# Finding the electron from two energy gaps

An electron in a semiconductor sits in two equal wells, each 78 Å wide, separated by a barrier 26 Å thick. A field $F$ lowers one well and raises the other. How much of the electron is in the lower well? The plot below shows only energies, yet they are enough to answer. The black dots come from solving the one-dimensional effective-mass equation numerically; the solid curves keep just one state per well.

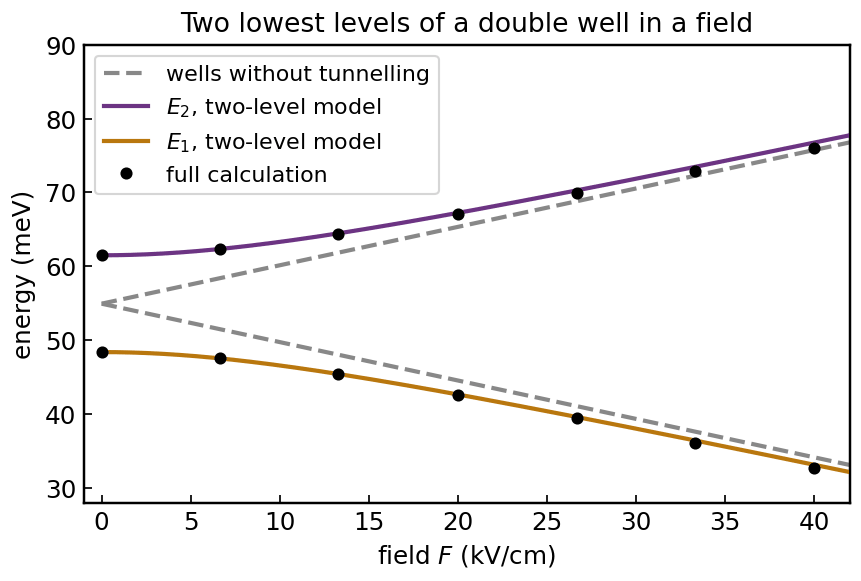

**Derivation.** Let $t$ be the vertical gap between the dashed lines, $D$ the gap between the solid curves, and $D_0$ the value of $D$ at zero field. With one state per well, the Hamiltonian is

$$H=\bar E+\frac12\begin{pmatrix}-t & -D_0\\ -D_0 & t\end{pmatrix},$$

where $\bar E$ is the common energy of the separate wells at zero field. Its lower eigenvalue is

$$E_1=\bar E-\frac{D}{2},\qquad D=\sqrt{D_0^2+t^2}.$$

Now find $dE_1/dt$ in two ways. Differentiating the formula gives $-t/(2D)$. Alternatively, a normalised eigenstate makes its energy stationary, so only the change of $H$ itself counts. If $p$ is the probability of finding the electron in the lower well, this gives $-\tfrac12p+\tfrac12(1-p)$. Equating the two,

$$\boxed{p=\frac12\left(1+\frac tD\right)}$$

**Estimate.** At 20 kV/cm, measure the dashed gap and the solid gap. Their ratio is about 0.85, so $p$ lies between 92 and 93 %.

**Test.** Since $t$ is proportional to $F$, the derivation also predicts a ratio of slopes:

$$\frac{\text{slope of }E_1}{\text{slope of lower dashed line}}=\frac tD.$$

The dots can check this, because they were calculated without the two-state assumption. Take the lower dots on either side of 20 kV/cm, at 13.3 and 26.7 kV/cm. They differ by about 6.0 meV, a mean slope of $-0.45$ meV per kV/cm. The lower dashed line has slope $-0.52$ in the same units. The ratio is 0.86, in good agreement with the one obtained from the gaps.

At 40 kV/cm, look at both dots: each lies slightly below its solid curve. Two states alone can only repel each other symmetrically, leaving their mean energy fixed. The common downward shift comes from higher levels, which the field mixes in.

**Your turn.** Find the field at which the dashed gap has grown to equal the solid gap at $F=0$. There $D=\sqrt2\,t$, and the electron is already about 85 % in the lower well.

Time and hardware: a run of the calculation behind this took 0.07 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
